\section{Index error of paraxial beam propagation}

A guided mode of real effective index $n>0$, propagated with the paraxial equation and a reference index $n_0>0$, acquires the phase of a mode with index
\begin{equation}
n_{\mathrm{BPM}}=\frac{n^2+n_0^2}{2n_0},
\qquad
n_{\mathrm{BPM}}-n=\frac{(n-n_0)^2}{2n_0}\ge 0 .
\label{eq:result}
\end{equation}
The derivation below starts from the scalar wave equation. It then gives the consequences for choosing $n_0$, for beat lengths, for group indices and for design gradients, and it ends with a model silica-on-silicon guide.

\subsection{Premises and conventions}

\begin{enumerate}
\item The guide is uniform along $z$. Its refractive index $N(x,y)$ is real and bounded.
\item Fields vary in time as $e^{-i\omega t}$, so a wave travelling towards $+z$ varies as $e^{+ikn z}$ with $n>0$. Here $k=2\pi/\lambda$, and $\lambda$ is the vacuum wavelength.
\item The field is described by one scalar component $E(x,y,z)$, which is continuous together with its transverse gradient and obeys
\begin{equation}
\frac{\partial^2E}{\partial z^2}+\nabla_t^2E+k^2N^2E=0,
\qquad
\nabla_t^2=\frac{\partial^2}{\partial x^2}+\frac{\partial^2}{\partial y^2}.
\label{eq:helmholtz}
\end{equation}
\item The reference index $n_0$ is a positive constant, the same at every point of the guide.
\item The paraxial equation is solved without discretisation error. The effect of a finite step in $z$ is derived separately below.
\end{enumerate}

The symbol $n$ denotes the effective index that belongs to equation \eqref{eq:helmholtz}. The error in \eqref{eq:result} therefore measures the paraxial step alone, and not the step from Maxwell's equations to a scalar field.

\subsection{The mode of the wave equation}

A guided mode has the form $E=\phi(x,y)\,e^{iknz}$, with a real profile $\phi$ that decays away from the core. Two derivatives in $z$ give the factor $-k^2n^2$. Equation \eqref{eq:helmholtz} then becomes an eigenvalue problem in the transverse plane:
\begin{equation}
\left(\nabla_t^2+k^2N^2\right)\phi=k^2n^2\phi .
\label{eq:mode}
\end{equation}
The eigenvalue contains $n^2$. The forward mode takes the root $+n$ and the backward mode the root $-n$, with the same profile.

\subsection{The envelope equation}

The rapid phase of the reference index is split off by writing
\begin{equation}
E(x,y,z)=\psi(x,y,z)\,e^{ikn_0z}.
\label{eq:envelope}
\end{equation}
The product rule gives
\begin{equation}
\frac{\partial^2E}{\partial z^2}
=\left(\frac{\partial^2\psi}{\partial z^2}
+2ikn_0\frac{\partial\psi}{\partial z}
-k^2n_0^2\psi\right)e^{ikn_0z}.
\end{equation}
Inserting this in \eqref{eq:helmholtz} and dividing by the common exponential yields
\begin{equation}
\frac{\partial^2\psi}{\partial z^2}
+2ikn_0\frac{\partial\psi}{\partial z}
+\nabla_t^2\psi+k^2\left(N^2-n_0^2\right)\psi=0 .
\label{eq:full}
\end{equation}
No term has been dropped so far, so \eqref{eq:full} is equivalent to \eqref{eq:helmholtz} for every value of $n_0$.

The paraxial equation follows by deleting the second derivative in $z$:
\begin{equation}
2ikn_0\frac{\partial\psi}{\partial z}
=-\left[\nabla_t^2+k^2\left(N^2-n_0^2\right)\right]\psi .
\label{eq:paraxial}
\end{equation}
The index term keeps the difference of squares $N^2-n_0^2$. Replacing it by $2n_0(N-n_0)$ would define another equation with another eigenvalue problem, and \eqref{eq:result} is derived for the form \eqref{eq:paraxial}.

\subsection{The phase of a mode in the paraxial equation}

Take the trial field $\psi=\phi\,e^{ik\delta z}$ with a constant $\delta$. By \eqref{eq:mode}, the bracket in \eqref{eq:paraxial} acts on $\phi$ as multiplication by $k^2(n^2-n_0^2)$. The left side gives $-2k^2n_0\delta\,\psi$. Both sides agree when
\begin{equation}
\delta_{\mathrm P}=\frac{n^2-n_0^2}{2n_0}.
\label{eq:deltap}
\end{equation}
The profile $\phi$ is thus preserved: it is an eigenfunction of the paraxial operator as well as of the original transverse operator. The complete field has the phase factor $e^{ik(n_0+\delta_{\mathrm P})z}$, and its index is
\begin{equation}
n_{\mathrm{BPM}}=n_0+\frac{n^2-n_0^2}{2n_0}=\frac{n^2+n_0^2}{2n_0}.
\label{eq:nbpm}
\end{equation}

The same index appears when the launched field is not a pure mode. Define the projection
\begin{equation}
c(z)=\int\phi\,\psi\,dx\,dy ,
\end{equation}
for a field $\psi$ that decays, together with its gradient, at large transverse distance. Green's identity moves the Laplacian from $\psi$ to $\phi$ without boundary terms:
\begin{equation}
\int\phi\,\nabla_t^2\psi\,dx\,dy=\int\psi\,\nabla_t^2\phi\,dx\,dy .
\end{equation}
Multiplying \eqref{eq:paraxial} by $\phi$, integrating and using \eqref{eq:mode} gives
\begin{equation}
2ikn_0\frac{dc}{dz}=-k^2\left(n^2-n_0^2\right)c,
\qquad
c(z)=c(0)\,e^{ik\delta_{\mathrm P}z}.
\label{eq:projection}
\end{equation}
If $c(0)\neq0$, the slope of the phase of $c(z)$ divided by $k$, plus $n_0$, is $n_{\mathrm{BPM}}$. Other modes and radiation in the launched field do not alter this slope.

\subsection{Where the error comes from}

The same trial field in the full envelope equation \eqref{eq:full} gives
\begin{equation}
\delta^2+2n_0\delta=n^2-n_0^2 .
\label{eq:quadratic}
\end{equation}
Adding $n_0^2$ to both sides turns this into $(\delta+n_0)^2=n^2$. The forward root is $\delta=n-n_0$, and the backward root is $\delta=-n-n_0$. The paraxial equation has lost the term $\delta^2$, so that $2n_0\delta_{\mathrm P}=n^2-n_0^2$. Subtracting \eqref{eq:quadratic} for the forward root gives
\begin{equation}
2n_0\left(\delta_{\mathrm P}-\delta\right)=\delta^2=(n-n_0)^2 .
\end{equation}
Since $n_{\mathrm{BPM}}-n=\delta_{\mathrm P}-\delta$, the error is
\begin{equation}
e\equiv n_{\mathrm{BPM}}-n=\frac{(n-n_0)^2}{2n_0}.
\label{eq:error}
\end{equation}
The numerator is the square of a real number and the denominator is positive. Hence $e\ge0$, with equality if and only if $n_0=n$.

A geometric reading gives the same sign. With $\mu=n^2-n_0^2$ the true index is $n=\sqrt{n_0^2+\mu}$, while \eqref{eq:nbpm} reads $n_{\mathrm{BPM}}=n_0+\mu/(2n_0)$. The second expression is the tangent to the first at $\mu=0$. The square root has a negative second derivative, so its graph lies below its tangent, and the paraxial index lies above the true one on both sides of the point of contact.

\subsection{Two conditions behind the sign}

\paragraph{Real effective index.} Let the guide absorb, so that $N$ is complex and $n=n_r+in_i$ with $n_i>0$. Direct substitution of the trial field still leads to \eqref{eq:nbpm}, because that step uses the eigenvalue equation and no reality condition. The error is now
\begin{equation}
e=\frac{(n_r-n_0)^2-n_i^2}{2n_0}
+i\,\frac{n_i(n_r-n_0)}{n_0}.
\label{eq:complex}
\end{equation}
Its real part is negative when $|n_r-n_0|<n_i$. Its imaginary part overstates the attenuation when $n_0<n_r$ and understates it when $n_0>n_r$.

\paragraph{Resolved propagation step.} Write \eqref{eq:paraxial} as $\partial\psi/\partial z=iG\psi$, where $G\phi=k\delta_{\mathrm P}\phi$. The Crank--Nicolson rule with step $\Delta z$ is
\begin{equation}
\left(1-\tfrac{i}{2}\Delta z\,G\right)\psi_{m+1}
=\left(1+\tfrac{i}{2}\Delta z\,G\right)\psi_m .
\end{equation}
A mode is multiplied in each step by
\begin{equation}
\frac{1+iy}{1-iy}=e^{2i\arctan y},
\qquad y=\frac{k\,\delta_{\mathrm P}\,\Delta z}{2}.
\label{eq:cn}
\end{equation}
The magnitude is one, so the power in the mode is conserved. Dividing the phase per step by $k\Delta z$ gives the index
\begin{equation}
n_{\mathrm{CN}}=n_0+\frac{2}{k\Delta z}
\arctan\!\left(\frac{k\Delta z}{2}\,\frac{n^2-n_0^2}{2n_0}\right).
\end{equation}
For $\Delta z\to0$ this tends to $n_{\mathrm{BPM}}$. For $n>n_0$ and finite $\Delta z$ it lies below $n_{\mathrm{BPM}}$, because $\arctan y<y$ for $y>0$. The arctangent is also smaller than $\pi/2$, so $n_{\mathrm{CN}}-n_0<\pi/(k\Delta z)$. A step longer than $\pi/[k(n-n_0)]$ therefore gives $n_{\mathrm{CN}}<n$. A negative total error in a lossless guide can thus come from the step length, while the paraxial contribution itself stays non-negative.

\subsection{Choosing and removing the reference index}

Equation \eqref{eq:nbpm} can be solved for the true index. Multiplication by $2n_0$ and the choice of the positive root give
\begin{equation}
n=\sqrt{2n_0n_{\mathrm{BPM}}-n_0^2}.
\label{eq:invert}
\end{equation}
Under the stated premises this formula removes the paraxial error from a modal index after the run.

The error can also be reduced by a second run whose reference index is the result of the first. The new result is
\begin{equation}
n_{\mathrm{BPM}}'=\frac12\left(n_{\mathrm{BPM}}+\frac{n^2}{n_{\mathrm{BPM}}}\right),
\end{equation}
which is one step of Newton's method for the square root of $n^2$. Applying \eqref{eq:error} with $n_0$ replaced by $n_{\mathrm{BPM}}=n+e$ gives the new error
\begin{equation}
e'=\frac{e^2}{2(n+e)}=\frac{e}{2n_{\mathrm{BPM}}}\,e .
\label{eq:newton}
\end{equation}
Because $e<n+e$, the new error is less than half the old one whenever $e>0$. Repetition therefore converges to $n$ from above for every starting value $n_0>0$.

For a guide with core index $n_1$ and cladding index $n_2$, a guided mode satisfies $n_2<n<n_1$. Define the index contrast by $\Delta=(n_1-n_2)/n_2$. If $n_0$ is also taken between $n_2$ and $n_1$, ends included, then $|n-n_0|<n_1-n_2$ and $n_0\ge n_2$. Equation \eqref{eq:error} then gives the bound
\begin{equation}
0\le e<\frac{(n_1-n_2)^2}{2n_2}=\frac{n_2\Delta^2}{2}.
\label{eq:bound}
\end{equation}
The bound needs no mode solution and falls with the square of the contrast.

\subsection{Consequences for devices and gradients}

\paragraph{Beat lengths.} Two modes $a$ and $b$ of one guide, propagated with the same $n_0$, have the paraxial index difference
\begin{equation}
n_{\mathrm{BPM},a}-n_{\mathrm{BPM},b}
=\frac{n_a+n_b}{2n_0}\,(n_a-n_b).
\end{equation}
The beat length $\lambda/|n_a-n_b|$ is therefore multiplied by $2n_0/(n_a+n_b)$. It is correct for $n_0=(n_a+n_b)/2$. With this choice both modal indices are too high by the same amount, $(n_a-n_b)^2/(8n_0)$, which cancels in the difference.

\paragraph{Fabrication variation and inverse design.} Let $p$ be a geometric or material parameter, such as the core width, and hold $n_0$ fixed while $p$ varies. Differentiating \eqref{eq:nbpm} gives
\begin{equation}
\frac{\partial n_{\mathrm{BPM}}}{\partial p}
=\frac{n}{n_0}\,\frac{\partial n}{\partial p}.
\label{eq:gradient}
\end{equation}
The gradient keeps its sign, and its relative error is $(n-n_0)/n_0$. This is of first order in $n-n_0$, whereas the index error is of second order. Updating $n_0$ during a parameter sweep would add a further term, $\tfrac12(1-n^2/n_0^2)\,\partial n_0/\partial p$.

\paragraph{Group index.} The group index is $n_g=n-\lambda\,dn/d\lambda$. With $n_0$ fixed over the wavelength range, \eqref{eq:gradient} applies with $p=\lambda$, and
\begin{equation}
n_{g,\mathrm{BPM}}-n_g
=\frac{n-n_0}{n_0}\left(n_g-\frac{n+n_0}{2}\right).
\label{eq:group}
\end{equation}
To obtain this, insert $\lambda\,dn/d\lambda=n-n_g$ in $n_{g,\mathrm{BPM}}=n_{\mathrm{BPM}}-(n/n_0)\lambda\,dn/d\lambda$ and collect the factor $n-n_0$. The right side can have either sign. The statement that the error is non-negative holds for the phase index and does not carry over to the group index.

\subsection{Numerical illustration: a silica-on-silicon model guide}

The model is a symmetric slab with an assumed cladding index $n_2=1.45$ and a contrast $\Delta=1\,\%$, so that $n_1=n_2(1+\Delta)=1.4645$. The core is 3000 nm thick and the vacuum wavelength is 1550 nm. The cladding extends without bound on both sides, so the silicon substrate does not enter the mode. The electric field is parallel to the layers and independent of position along its own direction. Its divergence then vanishes, and Maxwell's equations reduce to \eqref{eq:helmholtz} for this component.

Let $a$ be half the core thickness and $x=0$ the centre. The even mode is
\begin{equation}
\phi=\cos qx\quad(|x|<a),
\qquad
\phi=\cos(qa)\,e^{-\gamma(|x|-a)}\quad(|x|>a),
\end{equation}
where \eqref{eq:mode} requires $q^2=k^2(n_1^2-n^2)$ and $\gamma^2=k^2(n^2-n_2^2)$. Continuity of the derivative at $x=a$ gives $\gamma=q\tan qa$. Define $u=qa$ and
\begin{equation}
V=ka\sqrt{n_1^2-n_2^2}.
\end{equation}
The sum $q^2a^2+\gamma^2a^2=V^2$ becomes $u^2(1+\tan^2u)=V^2$. For $0<u<\pi/2$ this is
\begin{equation}
u=V\cos u,
\qquad
n=\sqrt{n_1^2-\frac{u^2}{k^2a^2}} .
\label{eq:slab}
\end{equation}
The ratio $u/\cos u$ rises from zero without bound on this interval, so there is one root. Odd modes need $\gamma=-q\cot qa>0$, hence $u>\pi/2$, and further even modes need $u>\pi$. Here $V=1.25$, which is below $\pi/2$. Since $u<V$, the slab has one guided mode of this polarisation.

The root is $u=0.8371$, and the effective index is $n=1.4580155$. Equations \eqref{eq:nbpm} and \eqref{eq:error} give the values below for three reference indices. The errors are in ppm, with 1 ppm equal to $10^{-6}$ in index. The last column is the accumulated phase error $keL$ over a length $L=1$ cm.

\begin{center}
\begin{tabular}{lcccc}
Reference & $n_0$ & $n_{\mathrm{BPM}}$ & $e$ (ppm) & $keL$ (rad)\\
\hline
Cladding, $n_2$ & 1.45000 & 1.4580377 & 22.2 & 0.898\\
Midpoint, $(n_1+n_2)/2$ & 1.45725 & 1.4580157 & 0.201 & 0.00815\\
Core, $n_1$ & 1.46450 & 1.4580299 & 14.4 & 0.582\\
\end{tabular}
\end{center}

All three errors are positive and lie below the bound \eqref{eq:bound}, which is 72.5 ppm. The midpoint gives the smallest of the three. With the cladding index as reference, the gradient \eqref{eq:gradient} is too large by 0.553\,\%. A second run that starts from the resulting $n_{\mathrm{BPM}}$ multiplies the index error by $e/(2n_{\mathrm{BPM}})$, which is 7.60 ppm. For this model guide, the paraxial index error with the cladding as reference is therefore 22.2 ppm, equivalent to a phase advance of 0.898 rad over 1 cm.

The reference index $n_0$ runs from the cladding index to the core index in the plot of the error \eqref{eq:error}, with the core thickness held at 3000 nm, the wavelength at 1550 nm and the contrast at 1\,\%. The error touches zero at $n_0=n$ and rises on both sides, to 22.2 ppm at the cladding index and 14.4 ppm at the core index.

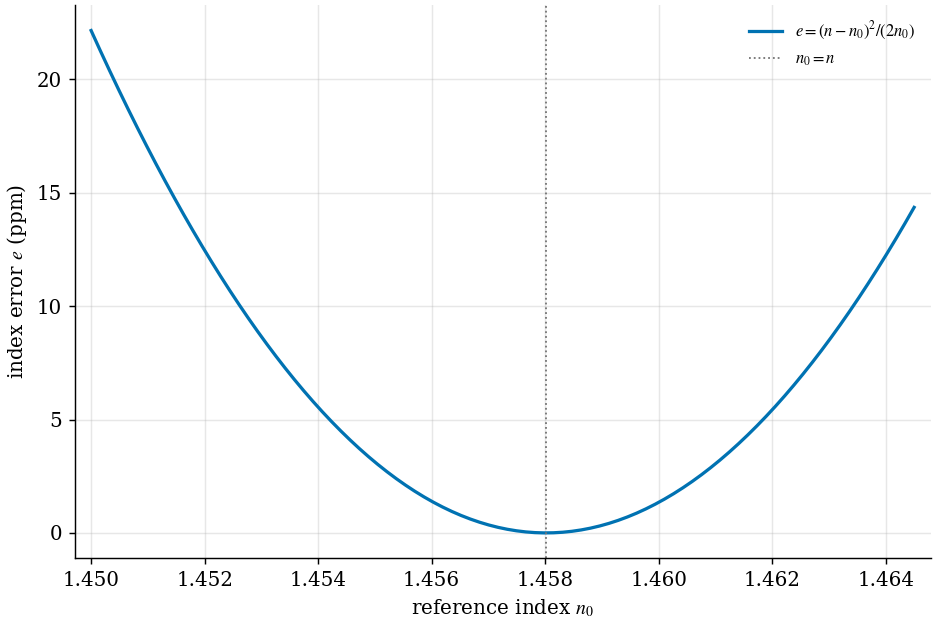

